# The Yang–Sasaki–Coleman bound on geminal occupations

## 1. Premises and conventions

I take $N$ electrons in the space spanned by $r$ orthonormal spin orbitals, with $N$ and $r$ even and $2\le N\le r$. The operators obey $\{a_i,a_j^\dagger\}=\delta_{ij}$ and $\{a_i,a_j\}=0$. The state $\Psi$ is any normalised $N$-electron vector in this space; I assume no Hamiltonian until the illustration. I abbreviate

$$n=\frac N2,\qquad M=\frac r2,\qquad h=M-n .$$

I define the two-electron reduced density matrix (2-RDM) as the $r^2\times r^2$ matrix

$$\Gamma_{ij,kl}=\langle\Psi|a_k^\dagger a_l^\dagger a_ja_i|\Psi\rangle , \tag{1}$$

whose rows and columns are labelled by ordered pairs of indices. Since $\sum_{ij}a_i^\dagger a_j^\dagger a_ja_i=\hat N(\hat N-1)$, with $\hat N$ the number operator, its trace is $N(N-1)$.

The matrix $\Gamma$ is the Gram matrix of the vectors $a_ja_i\Psi$, so it is Hermitian and positive semidefinite. It changes sign when $k$ and $l$ are exchanged, so it annihilates symmetric arrays, and its eigenvectors of nonzero eigenvalue are antisymmetric. I call an array with $g_{ij}=-g_{ji}$ and $\sum_{ij}|g_{ij}|^2=1$ a geminal, and I call the eigenvalues of $\Gamma$ geminal occupations. The statement to be proved is that the largest of them obeys

$$\lambda_{\max}\le\Lambda\equiv\frac{N(r-N+2)}{r}\le N . \tag{2}$$

## 2. From the eigenvalue to a pair operator

To each geminal I attach the pair creation operator

$$B^\dagger=\frac1{\sqrt2}\sum_{kl}g_{kl}\,a_k^\dagger a_l^\dagger .$$

Inserting the definition (1) gives

$$g^\dagger\Gamma g=\sum_{ijkl}g_{ij}^*\,\Gamma_{ij,kl}\,g_{kl}=2\langle\Psi|B^\dagger B|\Psi\rangle=2\|B\Psi\|^2 . \tag{3}$$

By the Rayleigh–Ritz principle, $\lambda_{\max}$ is the maximum of (3) over geminals. It therefore suffices to bound $\|B\Psi\|^2$ for an arbitrary geminal and an arbitrary state.

I simplify $B$ with Youla's normal-form theorem. It states that a complex antisymmetric matrix of even order can be written as $g=U\sigma U^{T}$, with $U$ unitary and $\sigma$ a direct sum of antisymmetric $2\times2$ blocks whose upper entries are real and non-negative. I write these entries as $c_p/\sqrt2$, for $p=1,\dots,M$. The columns of $U$ define new orthonormal spin orbitals, which come in partners $p$ and $\bar p$; I call such a couple a level. A unitary change of orbitals preserves the anticommutation relations and the norm of $g$, so in the new basis

$$B^\dagger=\sum_{p=1}^{M}c_p\,b_p^\dagger,\qquad b_p^\dagger=a_p^\dagger a_{\bar p}^\dagger,\qquad c_p\ge0,\qquad\sum_{p=1}^Mc_p^2=1 . \tag{4}$$

Each $b_p$ is a product of two fermion operators. Operators $b_p$ and $b_q^\dagger$ of different levels therefore commute, as do $b_p$ and $b_q$, and $(b_p^\dagger)^2=0$.

## 3. Splitting the space into blocks

A level is empty, singly occupied or full. The operator $b_p$ turns a full level into an empty one, $b_p^\dagger$ does the reverse, and both annihilate a state in which level $p$ is singly occupied. Hence $B^\dagger B$ leaves the set of unpaired electrons unchanged. It is block diagonal, with one block for each choice of the spin orbitals that hold unpaired electrons, and its largest eigenvalue is the largest among those of the blocks.

Because $N$ is even, the number of singly occupied levels is even, and I write it as $2t$. The remaining levels form the active set $A$. The number of active levels and the number of pairs distributed over them are

$$M'=M-2t,\qquad n'=n-t .$$

A block with $n'=0$ is annihilated by $B$ and needs no further treatment. In the other blocks $1\le n'\le M'$, which is equivalent to

$$0\le t\le n-1,\qquad t\le h . \tag{5}$$

Let $|\chi\rangle$ be the determinant of the unpaired electrons. An orthonormal basis of the block is $|S\rangle=\prod_{p\in S}b_p^\dagger|\chi\rangle$, where $S$ runs over the subsets of $A$ with $n'$ elements. The order of the factors is immaterial, since they commute. For a normalised vector $\psi=\sum_S\psi_S|S\rangle$ I obtain

$$X\equiv\|B\psi\|^2=\sum_T\Big|\sum_{p\notin T}c_p\,\psi_{T+p}\Big|^2 . \tag{6}$$

Here $T$ runs over the subsets of $A$ with $n'-1$ elements, $T+p$ is $T$ with level $p$ added, and $p\notin T$ means the active levels outside $T$. Each inner sum has $M'-n'+1$ terms.

## 4. Two inequalities within a block

I introduce three weights:

$$C=\sum_{p\in A}c_p^2\le1,\qquad w_S=\sum_{p\in S}c_p^2,\qquad W=\sum_S|\psi_S|^2\,w_S .$$

Thus $W$ is the mean weight that the geminal places on the full levels. I apply the Cauchy–Schwarz inequality to the inner sum of (6) in two ways.

**First grouping.** I take $c_p$ as one vector and $\psi_{T+p}$ as the other:

$$X\le\sum_T\Big(\sum_{p\notin T}c_p^2\Big)\Big(\sum_{q\notin T}|\psi_{T+q}|^2\Big).$$

A sum over $T$ and $q\notin T$ is the same as a sum over $S=T+q$ and $q\in S$. The levels outside $T$ are those outside $S$ together with $q$, so the first bracket equals $C-w_S+c_q^2$. Summing this over the $n'$ members $q$ of $S$ gives $n'C-n'w_S+w_S$. With $\sum_S|\psi_S|^2=1$, I find

$$X\le n'C-(n'-1)\,W . \tag{7}$$

**Second grouping.** I take the constant vector with entries 1 as one vector and $c_p\psi_{T+p}$ as the other:

$$X\le(M'-n'+1)\sum_T\sum_{p\notin T}c_p^2\,|\psi_{T+p}|^2 .$$

The same relabelling turns the double sum into $\sum_S|\psi_S|^2w_S$, so

$$X\le(M'-n'+1)\,W . \tag{8}$$

**Elimination of the weight.** The right side of (7) does not increase with $W$, while that of (8) increases. I multiply (7) by $M'-n'+1$ and (8) by $n'-1$, both non-negative, and add the results. The terms in $W$ cancel and the two multipliers sum to $M'$, which leaves

$$X\le C\,\frac{n'(M'-n'+1)}{M'}\le f(t),\qquad f(t)\equiv\frac{(n-t)(h+1-t)}{M-2t} . \tag{9}$$

In the last step I used $C\le1$ and $M'-n'=h-t$. The function $f$ depends neither on the coefficients $c_p$ nor on the amplitudes $\psi_S$.

## 5. Comparing the blocks

It remains to find the block with the largest $f(t)$. Over the common denominator $M(M-2t)$, the numerator of $f(0)-f(t)$ is

$$n(h+1)(M-2t)-M(n-t)(h+1-t)=t\,\big[M(M+1-t)-2n(h+1)\big].$$

Substituting $M=n+h$ in the square bracket gives

$$f(0)-f(t)=\frac{t\,\big[\,n(n-1-t)+h(h+1-t)\,\big]}{M(M-2t)} . \tag{10}$$

For $t\ge1$, the conditions (5) make the first term in the bracket non-negative and the second strictly positive, and the denominator is positive. Every block with unpaired electrons therefore has a bound strictly below $f(0)$. It follows that, for every geminal and every state,

$$\|B\Psi\|^2\le f(0)=\frac{n(M-n+1)}{M} .$$

With (3), $n=N/2$ and $M=r/2$, this becomes

$$\lambda_{\max}\le\frac{2n(M-n+1)}{M}=\frac{N(r-N+2)}{r}=\Lambda .$$

Two rearrangements locate $\Lambda$ between 2 and $N$:

$$N-\Lambda=\frac{N(N-2)}{r}\ge0,\qquad\Lambda-2=\frac{(N-2)(r-N)}{r}\ge0 . \tag{11}$$

The first of them completes the proof of (2). It also shows that $\Lambda=N$ for two electrons, and that $\Lambda$ tends to $N$ when $r\to\infty$ at fixed $N$. The second shows that $\Lambda=2$ for two electrons and for a completely filled space.

## 6. The state that reaches the bound

An antisymmetrised geminal power (AGP) is a normalised state proportional to $(B^\dagger)^n|0\rangle$, where $|0\rangle$ is the vacuum. It is called extreme when all the coefficients in (4) are equal, $c_p=M^{-1/2}$. The $b_p^\dagger$ commute and square to zero, so the expansion of the power contains each set of $n$ distinct levels $n!$ times. The normalised extreme AGP is thus

$$\Psi_{\rm ext}=\binom Mn^{-1/2}\sum_S|S\rangle ,$$

and it lies in the block $t=0$. In (6) there are $\binom M{n-1}$ sets $T$, and each inner sum consists of $M-n+1$ equal terms. Using $\binom M{n-1}\big/\binom Mn=n/(M-n+1)$, I get

$$X=\binom M{n-1}\frac{(M-n+1)^2}{M\binom Mn}=\frac{n(M-n+1)}{M} . \tag{12}$$

By (3) this state has $\lambda_{\max}\ge\Lambda$, and by (2) it has $\lambda_{\max}\le\Lambda$. The extreme AGP therefore reaches the bound, and its own geminal is an eigenvector with eigenvalue $\Lambda$.

For $4\le N\le r-2$ the converse also holds. Suppose that $\lambda_{\max}=\Lambda$, and build $B$ from a leading eigenvector. By (10) the state lies in the block $t=0$. Both multipliers used to obtain (9) are now positive, so both Cauchy–Schwarz inequalities must be equalities for every $T$. The first equality makes the lists $c_p$ and $\psi_{T+p}$, taken over $p\notin T$, linearly dependent. The second makes $c_p\psi_{T+p}$ equal to a number $\beta_T$ that is independent of $p$. Wherever $\beta_T\ne0$, the two conditions together force the $c_p$ outside $T$ to be equal and nonzero.

Since $X>0$, some $T$ has $\beta_T\neq0$. I take any $q\in T$ and two distinct levels $p,p'$ outside $T$, which exist because $h+1\ge2$, and I form $T'$ from $T$ by replacing $q$ with $p$. The two lists belonging to $T'$ contain the nonzero entries $c_{p'}$ and $\psi_{T'+q}=\psi_{T+p}$ respectively, so they are proportional with a nonzero factor. Then $c_q\ne0$, hence $\beta_{T'}\ne0$, and hence $c_q=c_{p'}$. All the coefficients are therefore equal.

The second condition now says that $\psi_S$ does not change when one pair is moved to an empty level. Any two sets $S$ are connected by such moves, so all the amplitudes are equal and the state is an extreme AGP.

## 7. A single determinant

For a determinant I choose a basis that contains its occupied spin orbitals, with occupation numbers $\nu_i$ equal to 1 or 0. The element (1) vanishes unless the creation operators refill the two orbitals that were emptied, so

$$\Gamma_{ij,kl}=\nu_i\nu_j\,(\delta_{ik}\delta_{jl}-\delta_{il}\delta_{jk}),\qquad(\Gamma g)_{ij}=2\,\nu_i\nu_j\,g_{ij} . \tag{13}$$

Thus $\Gamma$ is twice the projector onto the antisymmetric arrays built from occupied orbitals. It has the eigenvalue $\lambda=2$ with multiplicity $N(N-1)/2$, which exhausts the trace, and its other eigenvalues are zero. This applies to a Kohn–Sham determinant whatever density it reproduces. Consequently a 2-RDM with $\lambda_{\max}>2$ is not that of any determinant.

## 8. An eigenvalue of order N and long-range order

I now consider a sequence of systems of growing size at fixed $N/r$. Each spin orbital is attached to a site in space, and the number of orbitals within a given distance of any site is bounded independently of the size. I call an ordered pair $ij$ short if its two sites lie within a fixed distance $\ell$ of each other. There are then at most $zr$ short pairs, with $z$ independent of the size.

For two short pairs $ij$ and $kl$ I take the distance between the sites of $i$ and $k$ as their separation. Let $F_R$ be the largest $|\Gamma_{ij,kl}|$ among short pairs separated by more than $R$. I say that there is off-diagonal long-range order if $F_R$ stays above a positive constant when the size goes to infinity first and $R$ afterwards.

Suppose that the leading geminal is supported on short pairs and that $\lambda_{\max}\ge\kappa N$ for a fixed $\kappa>0$. I split the sum in (3) into a near part, with separation at most $R$, and a far part.

In the near part I use $|\Gamma_{ij,kl}|\le1$, which holds because each fermion operator has norm 1, together with $|g_{ij}||g_{kl}|\le(|g_{ij}|^2+|g_{kl}|^2)/2$. Each short pair has at most $K_R$ short pairs within the distance $R$, with $K_R$ independent of the size, so the near part is at most $K_R$. The far part is at most $F_R\big(\sum_{ij}|g_{ij}|\big)^2$, which by Cauchy–Schwarz is at most $zrF_R$. Hence $\kappa N\le K_R+zrF_R$, and

$$\liminf_{N\to\infty}F_R\ge\frac{\kappa}{z}\,\frac Nr\qquad\text{for every }R . \tag{14}$$

The right side is positive and independent of $R$. Under these premises an eigenvalue of order $N$ implies off-diagonal long-range order. Dividing (2) by $N$ and letting the size grow restricts the coefficient to $\kappa\le1-N/r$. A determinant, with $\lambda_{\max}=2$, cannot meet the hypothesis.

## 9. Mixtures and states of indefinite particle number

Let a state be a mixture or a superposition of components with even particle numbers $N$, with total probability $\rho_N$ for each number. The operator in (1) conserves the particle number, so cross terms between different $N$ vanish and $\Gamma$ is the weighted mean of the 2-RDMs of the components. For any geminal, each component contributes at most its own $\Lambda$ to (3); this includes the vacuum, for which both are zero. Averaging the quadratic function $\Lambda$ gives

$$\lambda_{\max}\le\sum_N\rho_N\,\frac{N(r-N+2)}{r}=\frac{\bar N(r-\bar N+2)-\operatorname{Var}N}{r} , \tag{15}$$

where $\bar N$ is the mean particle number and $\operatorname{Var}N$ is its variance.

## 10. Illustration: an aluminium grain in the reduced BCS model

**Model and state.** I keep $M$ levels in a shell of half-width $\Omega=k_B\Theta_D$ about the Fermi energy, where $\Theta_D$ is the Debye temperature. The partners $p,\bar p$ are time-reversed orbitals, and $N$ counts the electrons in this shell. I assume equally spaced energies $\epsilon_p=[p-(M+1)/2]\,d$, with $d=2\Omega/M$, and take

$$H=\sum_p\epsilon_p\,(a_p^\dagger a_p+a_{\bar p}^\dagger a_{\bar p})-\gamma d\sum_{p,q}b_p^\dagger b_q ,$$

with a dimensionless coupling $\gamma>0$. I represent the grain by the self-consistent mean-field state. This is the ground state obtained when the interaction is replaced by $-\Delta\sum_p(b_p+b_p^\dagger)$, with $\Delta=\gamma d\sum_p\langle b_p\rangle>0$.

On its empty and full states, each level then has a $2\times2$ matrix with diagonal entries $0$ and $2\epsilon_p$ and off-diagonal entries $-\Delta$. The lower eigenvalue is $\epsilon_p-E_p$, with $E_p=(\epsilon_p^2+\Delta^2)^{1/2}$, and it lies below the energy $\epsilon_p$ of the singly occupied states. The lower eigenvectors give

$$\Phi=\prod_p(u_p+v_pb_p^\dagger)|0\rangle,\qquad v_p^2=1-u_p^2=\frac12\Big(1-\frac{\epsilon_p}{E_p}\Big),\qquad s_p\equiv u_pv_p=\frac{\Delta}{2E_p} .$$

Since $\langle b_p\rangle=s_p$, self-consistency requires

$$\frac1\gamma=\sum_p\frac{d}{2E_p} . \tag{16}$$

The spectrum is symmetric about zero, so $\bar N=2\sum_pv_p^2=M=r/2$. The levels are occupied independently, so $\operatorname{Var}N=4Q$ with $Q=\sum_ps_p^2$. All components of $\Phi$ have even $N$, and (15) becomes

$$\lambda_{\max}\le\frac M2+1-\frac{2Q}{M} . \tag{17}$$

**The spectrum.** No level is singly occupied in $\Phi$. If two electrons are removed from different levels $p$ and $q$, the same two spin orbitals must therefore be refilled, and such geminals are eigenvectors of $\Gamma$ with eigenvalue $2v_p^2v_q^2$. On the geminals that pair partners within levels, (3) shows that $\Gamma$ acts as $2P$, where

$$P_{pq}=\langle b_p^\dagger b_q\rangle=s_ps_q+\delta_{pq}\,v_p^4 .$$

The diagonal follows from $v_p^2=s_p^2+v_p^4$. An eigenvector $y$ of $P$ with eigenvalue $\mu$ obeys $(\mu-v_p^4)\,y_p=s_p\sum_qs_qy_q$. For $\mu>\max_pv_p^4$, I divide by $\mu-v_p^4$, multiply by $s_p$ and sum over $p$, which gives

$$\sum_p\frac{s_p^2}{\mu-v_p^4}=1 . \tag{18}$$

On this interval the left side falls monotonically from infinity to zero, so there is a single root. It exceeds every product $v_p^2v_q^2$, and hence $\lambda_{\max}=2\mu$. The trial vector $y_p=s_p$ gives $\mu\ge Q$. The two parts of $P$ have norms $Q$ and at most 1, which gives $\mu\le Q+1$. Together,

$$2Q\le\lambda_{\max}\le2Q+2 . \tag{19}$$

**Growth with size.** When $M\to\infty$ at fixed $\Omega$ and $\gamma$, the sums become integrals over $-\Omega\le\epsilon\le\Omega$. Equation (16) gives $\Omega/\Delta=\sinh(1/\gamma)$, and (19) gives

$$\frac{\lambda_{\max}}{\bar N}\to\frac1\Omega\int_{-\Omega}^{\Omega}\frac{\Delta^2\,d\epsilon}{4(\epsilon^2+\Delta^2)}=\frac{\arctan[\sinh(1/\gamma)]}{2\sinh(1/\gamma)} . \tag{20}$$

The eigenvalue is thus of order $\bar N$ at any fixed positive coupling. Because $\arctan x<x$ for $x>0$, the ratio stays below the limit $1/2$ set by (17), and it approaches that limit as $\gamma\to\infty$.

**Numbers.** For aluminium I use $\Theta_D$ = 428 K (compiled value, Wikipedia), so that $\Omega$ = 36.9 meV. I assume $M$ = 400 levels and a coupling $\gamma$ = 0.2; the results belong to the mean-field state of this model. The shell has $r$ = 800 spin orbitals and holds 400 electrons on average. Solving (16) for $\Delta$ and then (18) for $\mu$, I obtain the following values.

| Quantity | Value |
|---|---|
| Level spacing $d$ | 0.184 meV |
| Gap parameter $\Delta$ | 0.497 meV |
| $Q=\sum_ps_p^2$ | 2.10 |
| $\operatorname{Var}N$ | 8.39 |
| $\lambda_{\max}$ of a determinant, from (13) | 2 |
| $\lambda_{\max}$ of the grain, from (18) | 5.08 |
| Bound (17) for the grain | 200.99 |
| $\Lambda$ at fixed $N=M$, reached by the extreme AGP | 201.00 |

The leading geminal of the model grain has 2.54 times the occupation that a determinant gives, and it reaches 2.5% of the bound (17). For growing grains with the same shell and coupling, (20) gives $\lambda_{\max}/\bar N\to$ 0.0105, against $1/2$ for the extreme AGP at half filling.

The passage from (19) to (20) is shown in the figure, where I plot $\lambda_{\max}$ against $\bar N=M$ on logarithmic axes at fixed $\Omega$ and $\gamma$ = 0.2, with the sums over levels replaced by integrals. The eigenvalue from (18) lies between $2Q$ and $2Q+2$, and these limits close in on it in relative terms as the grain grows. It thus becomes proportional to $\bar N$ and runs parallel to the bound (17), at about 2.1% of it, while the value for a determinant stays at 2.

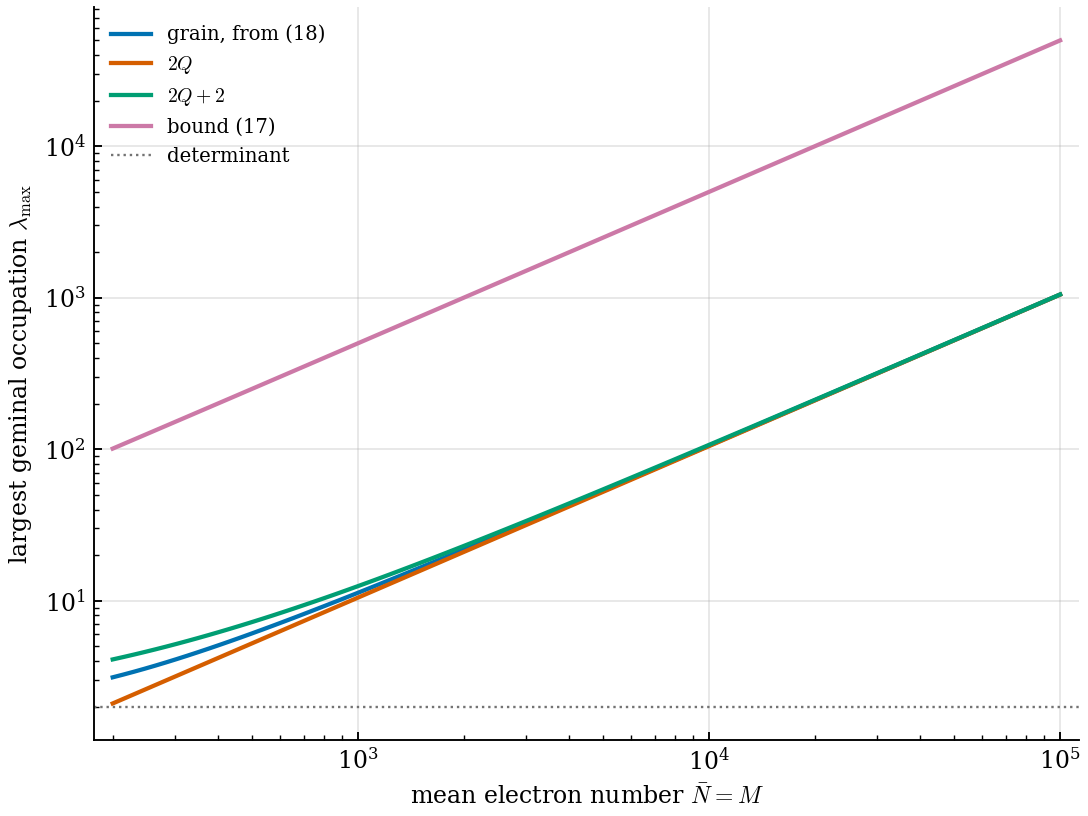

